\section*{The signal level at which electron multiplication stops helping}

\subsection*{Problem}

A model silicon pixel is read through a multiplication register and a linear amplifier with conversion factor $k$, in digital numbers (DN) per electron. The number of detected electrons per pixel and frame is Poisson distributed with mean $N$. The quantum efficiency, and hence $N$, is the same with multiplication on and off. With it on, each electron independently yields a random number $g$ of electrons, with mean $G>1$ and excess noise factor $F^2=\langle g^2\rangle/G^2>1$. With it off, $g=1$. In both modes the amplifier adds independent, zero-mean read noise of $s$ electrons rms. There is no dark or clock-induced charge, the offset has been subtracted, and the output is used as a linear measure of the signal, without a threshold.

The following readings were made for this exercise. Both illuminated rows refer to the same exposure.

\begin{center}
\begin{tabular}{lll}
Condition & Mean (DN) & Variance (DN$^2$)\\
\hline
Dark & zero & $V_0=36.1$\\
Illuminated, multiplication off & $M_1=80.1$ & $V_1=357$\\
Illuminated, multiplication on & $M_2=8020$ & $V_2=6.39 \times 10^{6}$
\end{tabular}
\end{center}

The five readings have independent errors, with relative standard deviations of 0.2\,\% for each mean and 1\,\% for each variance.

(a) Find the signal level $N_*$ below which multiplication improves the signal-to-noise ratio. (b) Infer $k$, $N$, $s$, $G$, $F^2$ and $N_*$. (c) Propagate the errors to first order. (d) Compare $F^2$ with a register of an assumed $m=500$ stages, each duplicating every electron independently with probability $p$, and find when $N_*$ approaches $s^2$.

\subsection*{Solution}

\textbf{(a) Crossover.} For $n$ input electrons the multiplied charge has mean $nG$ and variance $n(F^2-1)G^2$. By the law of total variance, averaging over the Poisson distribution gives the variance $N(F^2-1)G^2+NG^2=F^2G^2N$. The output therefore has
\begin{equation}
M=kGN,\qquad V=k^2\left(F^2G^2N+s^2\right),
\label{eq:moments}
\end{equation}
with $G=F=1$ when multiplication is off. The signal-to-noise ratios $R=M/\sqrt{V}$ are
\begin{equation}
R_{\rm off}=\frac{N}{\sqrt{N+s^2}},\qquad
R_{\rm on}=\frac{N}{\sqrt{F^2N+s^2/G^2}}.
\end{equation}
For $N>0$, $R_{\rm on}>R_{\rm off}$ is equivalent to $(F^2-1)N<s^2(1-1/G^2)$: the added multiplication variance must be less than the read variance removed. Hence
\begin{equation}
N<N_*=\frac{s^2\left(1-1/G^2\right)}{F^2-1}.
\label{eq:cross}
\end{equation}

\textbf{(b) Inversion.} In the dark, Eq.~\eqref{eq:moments} gives $V_0=k^2s^2$. Define $A=V_1-V_0=k^2N$ and $B=V_2-V_0=k^2F^2G^2N$. With $M_1=kN$ and $M_2=kGN$,
\begin{equation}
k=\frac{A}{M_1},\quad N=\frac{M_1^2}{A},\quad
s^2=\frac{V_0M_1^2}{A^2},\quad G=\frac{M_2}{M_1},\quad
F^2=\frac{BM_1^2}{AM_2^2}.
\label{eq:inverse}
\end{equation}
The readings give $k=4.01$ DN per electron, $N=20.0$ electrons, $s=1.50$ electrons, $G=100.1$ and $F^2=1.986$. Equation~\eqref{eq:cross} then yields $N_*=2.28$ electrons. The test exposure lies above this level, and multiplication lowers its signal-to-noise ratio from $4.24$ to $3.17$.

How much does multiplication gain or lose at other signal levels? The plot shows $R_{\rm off}$ and $R_{\rm on}$ divided by the shot-noise limit $\sqrt{N}$, with $s$, $G$ and $F^2$ held at their inferred values. With multiplication on, the ratio stays near $1/F=0.71$ over the whole range shown; with it off, the ratio approaches one for strong signals, but read noise pulls it below the other curve for $N<N_*=2.28$ electrons.

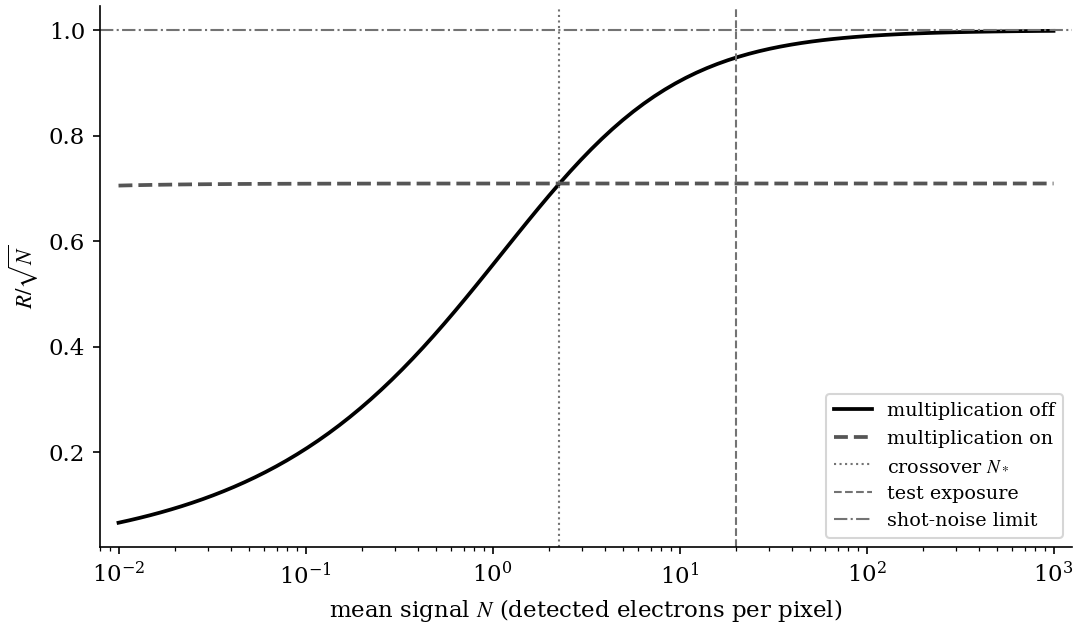

\textbf{(c) Errors.} Write $\epsilon_X=\delta X/X$, $a=V_0/A$ and $b=V_0/B$. Then $\epsilon_A=(1+a)\epsilon_{V_1}-a\epsilon_{V_0}$ and $\epsilon_B=(1+b)\epsilon_{V_2}-b\epsilon_{V_0}$. Logarithmic differentiation of Eq.~\eqref{eq:inverse} gives
\begin{equation}
\begin{aligned}
\epsilon_{s^2}&=(1+2a)\epsilon_{V_0}-2(1+a)\epsilon_{V_1}+2\epsilon_{M_1},\\
\epsilon_G&=\epsilon_{M_2}-\epsilon_{M_1},\\
\epsilon_{F^2}&=(a-b)\epsilon_{V_0}-(1+a)\epsilon_{V_1}+(1+b)\epsilon_{V_2}+2\epsilon_{M_1}-2\epsilon_{M_2}.
\end{aligned}
\label{eq:errors}
\end{equation}
Adding the independent terms in quadrature, with $\epsilon_s=\epsilon_{s^2}/2$, gives
\begin{equation}
s=1.500\pm0.019,\quad
G=100.1\pm0.3,\quad
F^2=1.986\pm0.032.
\end{equation}
From Eq.~\eqref{eq:cross},
\begin{equation}
\epsilon_{N_*}=\epsilon_{s^2}+u\,\epsilon_G-c\,\epsilon_{F^2},\qquad
u=\frac{2}{G^2-1},\quad c=\frac{F^2}{F^2-1}.
\label{eq:chain}
\end{equation}
These three errors share readings and are correlated. Inserting Eq.~\eqref{eq:errors} gives $\epsilon_{N_*}=\sum_X w_X\epsilon_X$ in terms of the independent readings. Each contribution below is $|w_X|$ times the relative standard deviation of $X$.

\begin{center}
\begin{tabular}{llrr}
$X$ & $w_X$ & Value & Contribution (\%)\\
\hline
$V_0$ & $1+2a-c(a-b)$ & $0.998$ & $1.00$\\
$M_1$ & $2-u-2c$ & $-2.028$ & $0.41$\\
$V_1$ & $(c-2)(1+a)$ & $0.015$ & $0.02$\\
$M_2$ & $u+2c$ & $4.028$ & $0.81$\\
$V_2$ & $-c(1+b)$ & $-2.014$ & $2.01$
\end{tabular}
\end{center}

The quadrature sum is $2.4$\,\%, so
\begin{equation}
\boxed{N_*=2.28\pm0.06\ \text{detected electrons per pixel}.}
\end{equation}
The reading $V_2$ supplies more than half of the variance of $N_*$. The weight of $V_1$ vanishes at $F^2=2$, where its effects on $s^2$ and on $F^2-1$ cancel. Treating the three terms of Eq.~\eqref{eq:chain} as independent would miss this cancellation and give the larger error $4.1$\,\%.

\textbf{(d) Register model.} Starting from one electron, let $\mu_j$ and $v_j$ be the mean and variance after $j$ stages, with $\mu_0=1$ and $v_0=0$. One stage turns an electron into a number with mean $1+p$ and variance $p(1-p)$. Thus $\mu_j=(1+p)^j$, $G=(1+p)^m$ and
\begin{equation}
v_{j+1}=(1+p)^2v_j+p(1-p)\mu_j.
\end{equation}
Dividing by $\mu_{j+1}^2$ and summing over the stages,
\begin{equation}
F^2-1=\frac{v_m}{G^2}=\sum_{j=0}^{m-1}\frac{p(1-p)}{(1+p)^{j+2}}
=\frac{1-p}{1+p}\left(1-\frac1G\right).
\end{equation}
The inferred gain requires $p=G^{1/m}-1=0.926$\,\%. The model then predicts $F^2=1.972$, within one standard deviation of the value inferred from the readings. Substitution in Eq.~\eqref{eq:cross} gives, for $0<p<1$,
\begin{equation}
\frac{N_*}{s^2}=\left(1+\frac1G\right)\frac{1+p}{1-p},
\end{equation}
which is $1.029$ for this register. Both factors exceed one, so $N_*\to s^2$ requires high gain together with a small duplication probability per stage: $G\to\infty$ and $p\to0$, for which $F^2\to2$. Since $\ln G=m\ln(1+p)$, this joint limit requires the number of stages to grow so that $mp\to\infty$.